## Appendix: Minimum energy per cycle of an adiabatic relay stage

### Problem

A closed nanoelectromechanical relay connects a power clock $u(t)$ to a capacitive load. The model has an assumed contact resistance $R$ = 1000 Ω, an assumed load $C$ = 10 fF and, across the load, an assumed parasitic leakage resistance $1/G$ = 10¹² Ω. The clock rises linearly from 0 to $V$ = 1 V, holds $V$, falls linearly to 0 and idles at 0. Each phase lasts $T$, so the period is $4T$. The relay stays closed throughout, and the energy that moves its beam is not counted.

Find

1. the phase duration $T_\text{opt}$ that minimises the energy dissipated per period,
2. this minimum energy $E_\text{min}$,
3. the energy per period at $T$ = 100 ns.

### Solution

**Energy balance.** Let $v$ be the load voltage. The contact carries $i = C\dot v + Gv$, and in the periodic steady state the dissipated energy is

$$E=\oint (Ri^2+Gv^2)\,dt = RC^2\oint \dot v^2\,dt + G(1+RG)\oint v^2\,dt .$$

The cross term $2RCG\oint v\dot v\,dt$ vanishes because $v^2$ returns to its initial value.

**Slow-clock limit.** Take $RG\ll 1$ and $RC\ll T$. The circuit equation $RC\,\dot v+(1+RG)v=u$ then gives, at time $t$ after the start of the rise,

$$\dot v=\frac{V}{T}\left(1-e^{-t/RC}\right),$$

and $\dot v$ decays with time constant $RC$ during the hold. Without terms of order $e^{-T/RC}$, rise and hold together contribute

$$\int \dot v^2\,dt=\frac{V^2}{T}\left(1-\frac{RC}{T}\right).$$

Fall and idle contribute the same amount. To leading order, therefore, $\oint\dot v^2\,dt = 2\frac{V^2}{T}$.

The voltage across the contact, $u-v=Ri$, is at most $V(RC/T+RG)$, so to leading order $v$ may be replaced by $u$ in the leakage term:

$$\oint v^2\,dt = V^2\left(\frac T3+T+\frac T3\right)=\frac{5}{3}V^2T .$$

The energy per period is thus

$$E(T)=V^2\left(\frac{2RC^2}{T}+\frac{5GT}{3}\right).$$

**Minimum.** Setting $dE/dT=0$ gives $2RC^2/T^2=5G/3$. Since $d^2E/dT^2=4RC^2V^2/T^3>0$, this is a minimum:

$$T_\text{opt}=C\sqrt{\frac{6R}{5G}},\qquad E_\text{min}=2\sqrt{\frac{10RG}{3}}\,CV^2 .$$

**1. Phase duration.** The leakage conductance is $G$ = 1.00 × 10⁻¹² S, and $\sqrt{6R/(5G)}$ = 3.46 × 10⁷ Ω. Since F·Ω = s,

$T_\text{opt}$ = 10 fF × 3.46 × 10⁷ Ω = **346 ns**.

The period is $4T_\text{opt}$ = 1390 ns.

**2. Minimum energy.** Since F·V² = J, $CV^2$ = 1.00 × 10⁻¹⁴ J. The factor $2\sqrt{10RG/3}$ = 1.15 × 10⁻⁴ has no unit, because Ω and S cancel. Hence

$E_\text{min}$ = 1.00 × 10⁻¹⁴ J × 1.15 × 10⁻⁴ = **1.15 × 10⁻¹⁸ J**.

Contact and leakage each dissipate half of it.

The minimisation of $E(T)$ is plotted with its contact and leakage parts against the phase duration, for fixed $R$ = 1000 Ω, $C$ = 10 fF, $1/G$ = 10¹² Ω and $V$ = 1 V. The contact loss falls and the leakage loss rises with $T$; the two curves cross at $T_\text{opt}$, where the total is lowest.

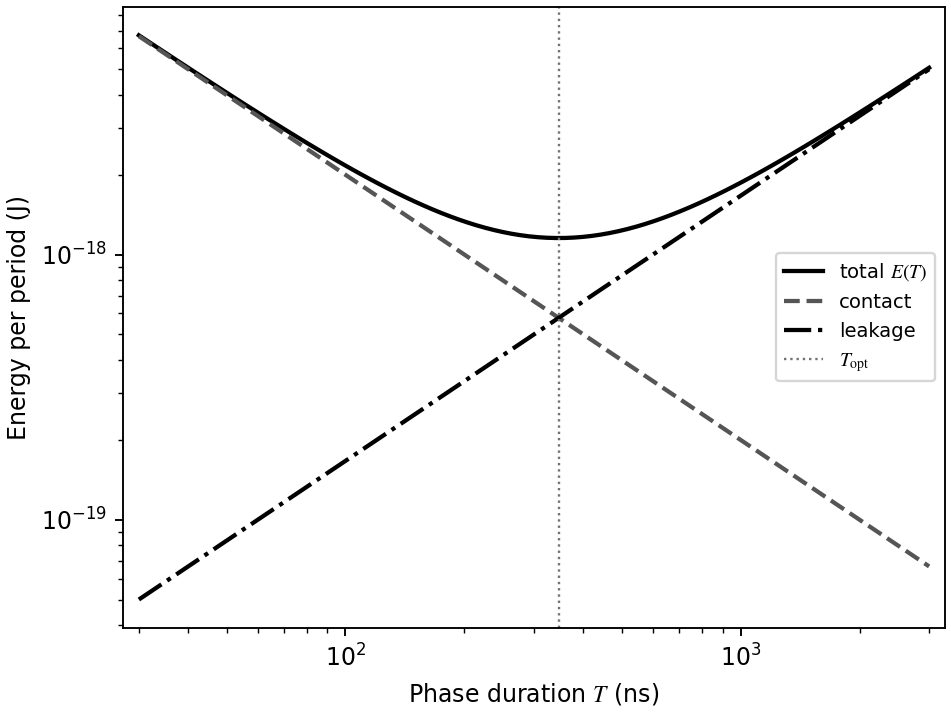

**3. Energy at the given phase duration.** At $T$ = 100 ns the two parts are

- contact: $2RC^2V^2/T$ = 2.00 × 10⁻¹⁸ J
- leakage: $5GV^2T/3$ = 1.67 × 10⁻¹⁹ J

Their sum is **2.17 × 10⁻¹⁸ J**, which is 1.88 times $E_\text{min}$. The contact loss dominates because this clock is faster than the optimum.

**Check of the premises.** Here $RG$ = 1.00 × 10⁻⁹. The ratio $RC/T$ is 2.89 × 10⁻⁵ at the optimum and 1.00 × 10⁻⁴ at $T$ = 100 ns. Both conditions of the slow-clock limit are met.